## Steady hydrogen coverage during atomic-hydrogen cleaning

A surface held under a flux of hydrogen atoms gains adsorbed hydrogen on its empty sites and loses it in two ways. Incoming atoms abstract adsorbed ones, and heat removes others. The balance fixes a steady coverage

$$
\theta_\infty=\frac{s}{s+p+k_dN/F},
$$

whose symbols are defined in the premises below. At low temperature this coverage tends to $s/(s+p)$, which does not contain the flux.

### Premises and conventions

1. The surface has $N$ adsorption sites per unit area. $N$ is constant in time, and each site holds either no hydrogen atom or one. The coverage $\theta$ is the expected fraction of occupied sites, so $0\le\theta\le1$.
2. The flux $F$ counts hydrogen atoms arriving per unit area and unit time. It is steady and uniform, and each arriving atom meets one site. Arrivals at a site form a Poisson process of rate $F/N$.
3. An atom that meets an empty site sticks with probability $s$, where $0<s\le1$. Otherwise it leaves the surface.
4. An atom that meets an occupied site abstracts the adsorbed atom with probability $p$, where $0\le p\le1$. The two atoms leave together as H$_2$, and the site is then empty. Otherwise the incoming atom leaves and the site stays occupied.
5. Each adsorbed atom is lost thermally at the rate $k_d$. This rate counts atoms, not molecules, and has the unit of inverse time.
6. The quantities $s$, $p$ and $k_d$ do not depend on the coverage or on the occupation of neighbouring sites. Hydrogen reaches and leaves a site through the three processes above and no others.

### Rate equation

Let $P(t)$ be the probability that a given site is occupied at time $t$. During a short interval $\Delta t$ one atom arrives at the site with probability $(F/N)\Delta t+o(\Delta t)$. Two or more events have a joint probability $o(\Delta t)$.

The site can be occupied at $t+\Delta t$ in two ways. It was occupied and suffered no loss, or it was empty and captured an atom. Hence

$$
P(t+\Delta t)=P(t)\left[1-\frac{pF}{N}\Delta t-k_d\Delta t\right]
+\left[1-P(t)\right]\frac{sF}{N}\Delta t+o(\Delta t).
$$

Subtracting $P(t)$, dividing by $\Delta t$ and letting $\Delta t\to0$ gives

$$
\frac{dP}{dt}=\frac{sF}{N}(1-P)-\frac{pF}{N}P-k_dP .
$$

This equation is linear in $P$, and its coefficients are the same for every site. The average of $P$ over all sites is $\theta$, so averaging the equation term by term yields

$$
\frac{d\theta}{dt}=\frac{sF}{N}(1-\theta)-\frac{pF}{N}\theta-k_d\theta .
$$

No assumption about correlations between sites enters this average, because no term contains a product of two occupations. Multiplication by $N$ turns the terms into numbers of atoms per unit area and time: $sF(1-\theta)$ gained, $pF\theta$ abstracted and $k_dN\theta$ lost thermally.

### Steady coverage

In the steady state the gain equals the sum of the losses:

$$
sF(1-\theta_\infty)=pF\theta_\infty+k_dN\theta_\infty .
$$

Collecting the terms in $\theta_\infty$ gives

$$
sF=\left[(s+p)F+k_dN\right]\theta_\infty .
$$

For $F>0$ the bracket is positive, since $s>0$. Division by the bracket, followed by division of numerator and denominator by $F$, gives

$$
\boxed{\;\theta_\infty=\frac{s}{s+p+k_dN/F}\;}
$$

The steady state is unique because the balance is a linear equation with a nonzero coefficient. The denominator is at least $s$, so $0<\theta_\infty\le1$, as a coverage requires. The combination $k_dN/F$ is a pure number: it is the thermal loss rate of one adsorbed atom divided by the arrival rate at one site.

### Approach to the steady state

Define the relaxation rate

$$
b=\frac{(s+p)F}{N}+k_d .
$$

The rate equation then reads $d\theta/dt=sF/N-b\theta$. Since $sF/N=b\theta_\infty$, it becomes

$$
\frac{d}{dt}(\theta-\theta_\infty)=-b\,(\theta-\theta_\infty).
$$

With the initial coverage $\theta(0)=\theta_0$, integration gives

$$
\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)e^{-bt}.
$$

Because $b>0$, every initial coverage relaxes to $\theta_\infty$ with the time constant $\tau=1/b$. For an initially empty surface,

$$
\theta(t)=\theta_\infty\left(1-e^{-t/\tau}\right).
$$

### Dependence on flux

Let the plateau coverage and a characteristic flux be

$$
\theta_{\rm sat}=\frac{s}{s+p},\qquad
F_{1/2}=\frac{k_dN}{s+p}.
$$

Factoring $s+p$ out of the denominator of $\theta_\infty$ gives

$$
\theta_\infty=\theta_{\rm sat}\,\frac{F}{F+F_{1/2}} .
$$

At $F=F_{1/2}$ the coverage is half its plateau value. The relative shortfall from the plateau is

$$
m=1-\frac{\theta_\infty}{\theta_{\rm sat}}=\frac{F_{1/2}}{F+F_{1/2}} .
$$

The same quantity is the local exponent of the flux dependence. Differentiating $\ln\theta_\infty=\ln\theta_{\rm sat}+\ln F-\ln(F+F_{1/2})$ at constant temperature gives

$$
\frac{\partial\ln\theta_\infty}{\partial\ln F}
=1-\frac{F}{F+F_{1/2}}=m .
$$

For $F\ll F_{1/2}$ the exponent tends to one, and the coverage tends to $sF/(k_dN)$, proportional to the flux. For $F\gg F_{1/2}$ the exponent tends to zero, and the coverage tends to $\theta_{\rm sat}$.

The plateau lies below full coverage whenever $p>0$. Its value expresses a balance between two processes that both need an incoming atom. Sticking and abstraction are each proportional to $F$, so the flux cancels from their ratio.

### Low-temperature limit

Let the thermal loss follow an Arrhenius law with prefactor $\nu>0$ and activation energy $E_d>0$ per atom,

$$
k_d(T)=\nu\exp\left(-\frac{E_d}{k_BT}\right),
$$

and let $s$, $p$, $\nu$ and $E_d$ be independent of temperature. Here $k_B$ is the Boltzmann constant. At fixed $F>0$, cooling sends $k_d$ to zero, and therefore

$$
\lim_{T\to0}\theta_\infty=\frac{s}{s+p}.
$$

The temperature dependence follows from $dk_d/dT=k_dE_d/(k_BT^2)$. Differentiating the logarithm of the boxed result at constant flux gives

$$
\frac{\partial\ln\theta_\infty}{\partial T}
=-\frac{k_dN/F}{s+p+k_dN/F}\,\frac{E_d}{k_BT^2}
=-m\,\frac{E_d}{k_BT^2}.
$$

The steady coverage thus falls with rising temperature. The factor $m$ governs both sensitivities, so the coverage loses its dependence on flux and on temperature together as it approaches the plateau.

A tolerance makes the term "low temperature" definite. Require the shortfall $m$ to equal a chosen fraction $\delta$, with $0<\delta<1$. From $F_{1/2}/(F+F_{1/2})=\delta$ it follows that

$$
F_{1/2}=\frac{\delta}{1-\delta}F,
\qquad
k_d=\frac{(s+p)F}{N}\,\frac{\delta}{1-\delta}.
$$

Inserting the Arrhenius law and solving for the temperature gives

$$
T_\delta=\frac{E_d}{k_B\ln\left[\dfrac{\nu N(1-\delta)}{(s+p)F\delta}\right]},
$$

provided that the argument of the logarithm exceeds one. Since $m$ grows with $k_d$, and $k_d$ grows with $T$, the shortfall is at most $\delta$ for every $T\le T_\delta$. Since $m$ decreases with $F$, the same bound holds at that temperature for every larger flux.

The flux drops out of the plateau coverage but not out of the time needed to reach it. For $k_d\to0$ the time constant tends to $N/[(s+p)F]$. A smaller flux leads to the same coverage more slowly.

### Illustration: a model of InP(001) at 600 K under low atomic flux

The surface is a model with one kind of hydrogen site, standing for InP(001) during cleaning. The following parameters are assumed:

- site density $N$ = 6 × 10¹⁴ cm⁻²
- sticking probability $s$ = 0.5
- abstraction probability $p$ = 0.2
- prefactor $\nu$ = 10¹³ s⁻¹
- activation energy $E_d$ = 1.75 eV

The numerical results below therefore belong to the model. The given conditions are a substrate temperature of 600 K and an atom flux $F$ = 10¹³ cm⁻² s⁻¹.

**Thermal loss.** The Arrhenius law gives $k_d$ = 0.0200 s⁻¹. The arrival rate at one site is $F/N$ = 0.0167 s⁻¹, so $k_dN/F$ = 1.20.

**Steady coverage.** The boxed result gives

$\theta_\infty$ = 0.5 / (0.5 + 0.2 + 1.20) = 0.263.

The plateau value is $\theta_{\rm sat}$ = 0.714. The characteristic flux is $F_{1/2}$ = 1.71 × 10¹³ cm⁻² s⁻¹. The applied flux lies below it, which is the sense in which the flux is low here, and the steady coverage is accordingly less than half the plateau value. The local flux exponent is $m$ = 0.631.

**Loss channels.** The thermal share of the total hydrogen loss from the sites is $k_dN/(pF+k_dN)$ = 0.857. The remaining share, 0.143, leaves by abstraction.

**Approach.** The time constant is $\tau$ = 31.6 s. A surface that starts empty has a coverage of 0.224 after 60 s of exposure.

**Reaching the plateau.** For a tolerance $\delta$ = 0.01, the applied flux gives $T_\delta$ = 521 K. The substrate at 600 K is hotter than this, whereas a substrate at 450 K is colder. The steady coverages at these two temperatures are as follows.

| Flux (cm⁻² s⁻¹) | $\theta_\infty$ at 600 K | $\theta_\infty$ at 450 K |
|---|---|---|
| 10¹³ | 0.263 | 0.714 |
| 1.00 × 10¹⁴ | 0.610 | 0.714 |
| 1.00 × 10¹⁵ | 0.702 | 0.714 |

From the first row to the last, the coverage at 600 K grows by a factor of 2.67. At 450 K it grows by a relative amount of 2.1 × 10⁻⁵, which lies within the tolerance $\delta$. At the lowest flux in the table the time constant at 450 K is 85.7 s, longer than at 600 K, because thermal loss contributes less to the relaxation rate.

The low-temperature limit of the boxed result is illustrated by plotting $\theta_\infty$ against substrate temperature for the three fluxes of the table, with $N$, $s$, $p$, $\nu$ and $E_d$ held at their assumed values. On cooling, the three curves merge at the plateau $\theta_{\rm sat}$ = 0.714, and the marked temperature $T_\delta$ = 521 K shows where the curve for the lowest flux comes within the tolerance $\delta$ of it. On heating, the coverage falls below the plateau first at the lowest flux, and the curves separate.

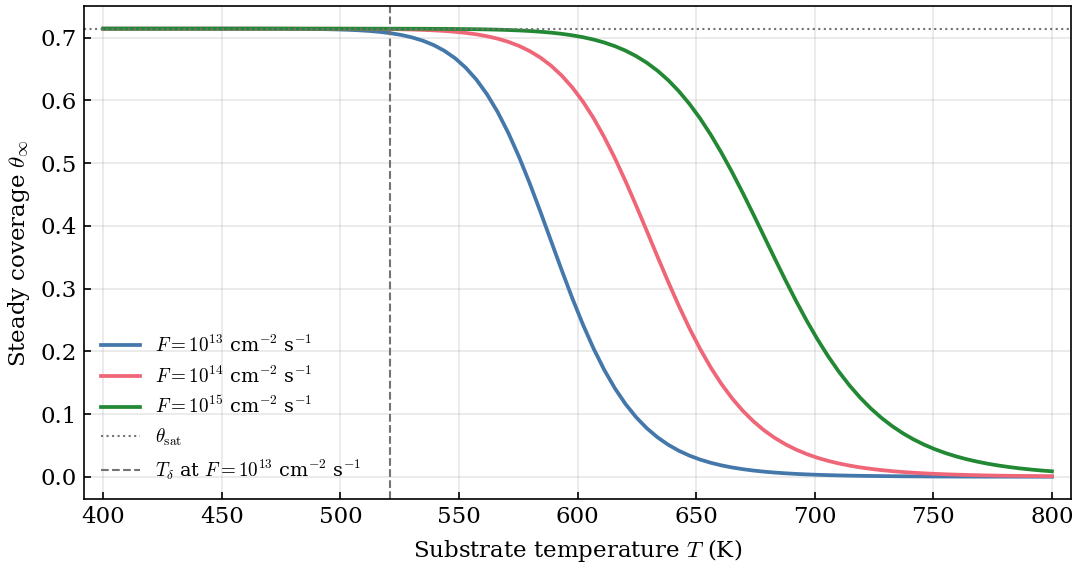

For this model at 600 K and the applied low flux, the steady hydrogen coverage is **0.263**, compared with the flux-independent low-temperature value of **0.714**.